\section*{Solution key: driving force for crystallization in a phase-change memory alloy}

\textbf{Data.} A model chalcogenide alloy for a memory cell melts congruently at $T_m=900\pm1$~K. The driving force is $G=G_{\rm liquid}-G_{\rm crystal}$ at equal composition and pressure, per mole of atoms. The values below are made for this exercise and rounded as free-energy calculations would report them.

\begin{center}
\begin{tabular}{lccc}
Reading $i$ & 1 & 2 & 3\\ \hline
$T_i$ (K) & 800 & 500 & 650\\
$G_i$ (kJ/mol) & 1.29 & 4.48 & 3.03
\end{tabular}
\end{center}

Each $G_i$ has standard uncertainty $\sigma=0.01$~kJ/mol, rounding included, and $T_m$ has $\tau=1$~K. All four errors are independent and are propagated to first order. Readings 1 and 2 determine the parameters; reading 3 tests them.

\subsection*{(a) Model [3 marks]}

Let $L$ be the enthalpy of fusion at $T_m$ and $c=C_{p,\rm liquid}-C_{p,\rm crystal}$, taken as constant. Below $T_m$ the enthalpy and entropy differences are $L-c(T_m-T)$ and $L/T_m-c\ln(T_m/T)$. Hence
\begin{equation}
G=Lx-cb,\qquad x=\frac{T_m-T}{T_m},\qquad b=T_m-T-T\ln\frac{T_m}{T}.
\end{equation}
Since $\ln u<u-1$ for $u=T_m/T>1$, $b$ is positive. With $r=cT_m/L$, the ratio of $c$ to the entropy of fusion, expansion in $x$ gives
\begin{equation}
\frac{G}{L}=x-\frac{r}{2}x^2+O(x^3).
\end{equation}

\subsection*{(b) Inversion [4 marks]}

Readings 1 and 2 give two linear equations, $G_i=Lx_i-cb_i$, with the solution
\begin{equation}
L=\frac{b_2G_1-b_1G_2}{D},\qquad c=\frac{x_2G_1-x_1G_2}{D},\qquad D=x_1b_2-x_2b_1.
\end{equation}
Here $D=9.22$~K, so that
\begin{equation}
L=12.04\ \mathrm{kJ/mol},\qquad c=8.19\ \mathrm{J/(mol\,K)},\qquad r=0.613.
\end{equation}

\subsection*{(c) Propagation of errors [6 marks]}

At fixed $T$, $L$ and $c$, the model responds to $T_m$ as
\begin{equation}
g=\frac{\partial G}{\partial T_m}=\frac{LT}{T_m^2}-cx.
\end{equation}
Differentiating the two equations gives $x_i\,\delta L-b_i\,\delta c=e_i$ with $e_i=\delta G_i-g_i\,\delta T_m$. Therefore
\begin{equation}
\delta L=\frac{b_2e_1-b_1e_2}{D},\qquad \delta c=\frac{x_2e_1-x_1e_2}{D}.
\end{equation}
The shared error $\delta T_m$ must be collected before squaring:
\begin{align}
\sigma_L^2&=\frac{(b_1^2+b_2^2)\sigma^2+(b_2g_1-b_1g_2)^2\tau^2}{D^2},\\
\sigma_c^2&=\frac{(x_1^2+x_2^2)\sigma^2+(x_2g_1-x_1g_2)^2\tau^2}{D^2}.
\end{align}
The errors of $L$ and $c$ are correlated, so $r$ is treated directly. From $\delta r=(T_m\delta c-r\,\delta L)/L+r\,\delta T_m/T_m$,
\begin{equation}
\sigma_r^2=(w_1^2+w_2^2)\sigma^2+w_T^2\tau^2,
\end{equation}
\begin{equation}
w_1=\frac{T_mx_2-rb_2}{LD},\quad w_2=-\frac{T_mx_1-rb_1}{LD},\quad w_T=\frac{r}{T_m}-w_1g_1-w_2g_2.
\end{equation}
The standard uncertainties are $\sigma_L=0.17$~kJ/mol, $\sigma_c=0.69$~J/(mol\,K) and $\sigma_r=0.043$. At $T_1$ the melting-point error is equivalent to $g_1\tau=0.0110$~kJ/mol, more than $\sigma$.

\subsection*{(d) Test with reading 3 [3 marks]}

The predicted value is $G(T_3)=Lx_3-cb_3=a_1G_1+a_2G_2$, where
\begin{equation}
a_1=\frac{x_3b_2-x_2b_3}{D},\qquad a_2=\frac{x_1b_3-x_3b_1}{D}.
\end{equation}
The difference $G_3-G(T_3)$ has variance
\begin{equation}
\sigma_d^2=(1+a_1^2+a_2^2)\sigma^2+(g_3-a_1g_1-a_2g_2)^2\tau^2.
\end{equation}
Its magnitude is 1.9~J/mol, below $\sigma_d=19$~J/mol. Reading 3 is consistent with constant $c$.

\subsection*{(e) Three approximations [4 marks]}

Setting $c=0$ gives Turnbull's form, an upper bound when $c>0$. Setting $r=1$ gives $G=(L/T_m)T\ln(T_m/T)$; replacing the logarithm by $2(T_m-T)/(T_m+T)$ gives the Thompson--Spaepen form. Hoffman's form agrees with $r=2$ to second order in $x$:
\begin{equation}
G_{\rm T}=Lx,\qquad G_{\rm TS}=Lx\,\frac{2T}{T_m+T},\qquad G_{\rm H}=Lx\,\frac{T}{T_m}.
\end{equation}
Their errors are
\begin{equation}
G_{\rm approx}-G=\frac{L}{2}(r-n)x^2+O(x^3),\qquad n=0,1,2,
\end{equation}
in the order listed. At $T_3$, relative to the fitted $G(T_3)=3.03$~kJ/mol:

\begin{center}
\begin{tabular}{lccc}
Form & Value (kJ/mol) & Error (J/mol) & Leading term (J/mol)\\ \hline
Turnbull & 3.34 & $315$ & $284$\\
Thompson--Spaepen & 2.80 & $-224$ & $-180$\\
Hoffman & 2.41 & $-614$ & $-644$
\end{tabular}
\end{center}

To leading order, Thompson--Spaepen has the smallest error for $1/2<r<3/2$. The inferred $r$ lies more than $2\sigma_r$ above $1/2$ and more than $2\sigma_r$ below 1. The data therefore favour Thompson--Spaepen among the three forms, while separating $r$ from each of the values 0, 1 and 2.

How far does each approximation depart from the fitted driving force as the temperature falls below $T_m$? The figure shows the three forms, the constant-$c$ model and the readings against $T$, with $T_m=900$~K, $L=12.04$~kJ/mol and $c=8.19$~J/(mol\,K) held fixed. Turnbull's form lies above the fitted curve and the other two below it; all three gaps widen on cooling, and Thompson--Spaepen stays closest over the plotted range.

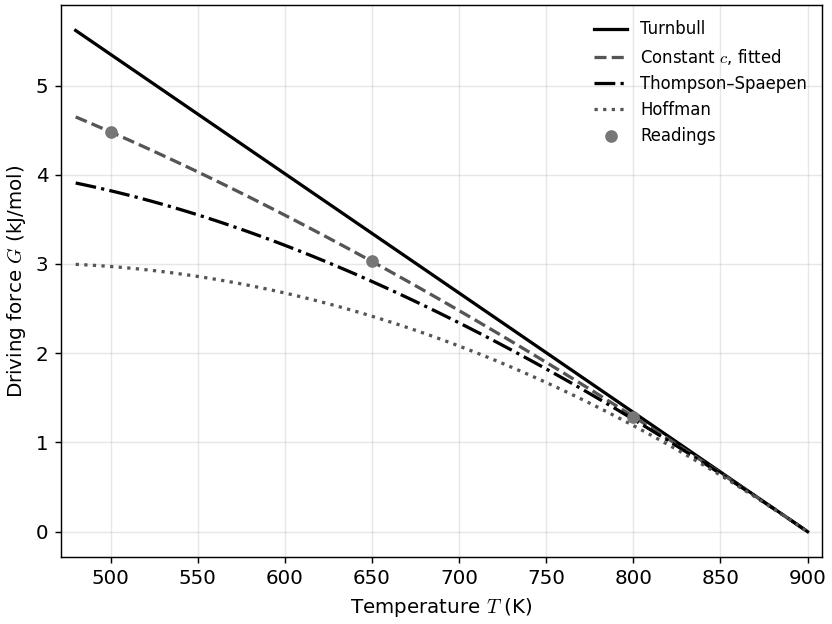

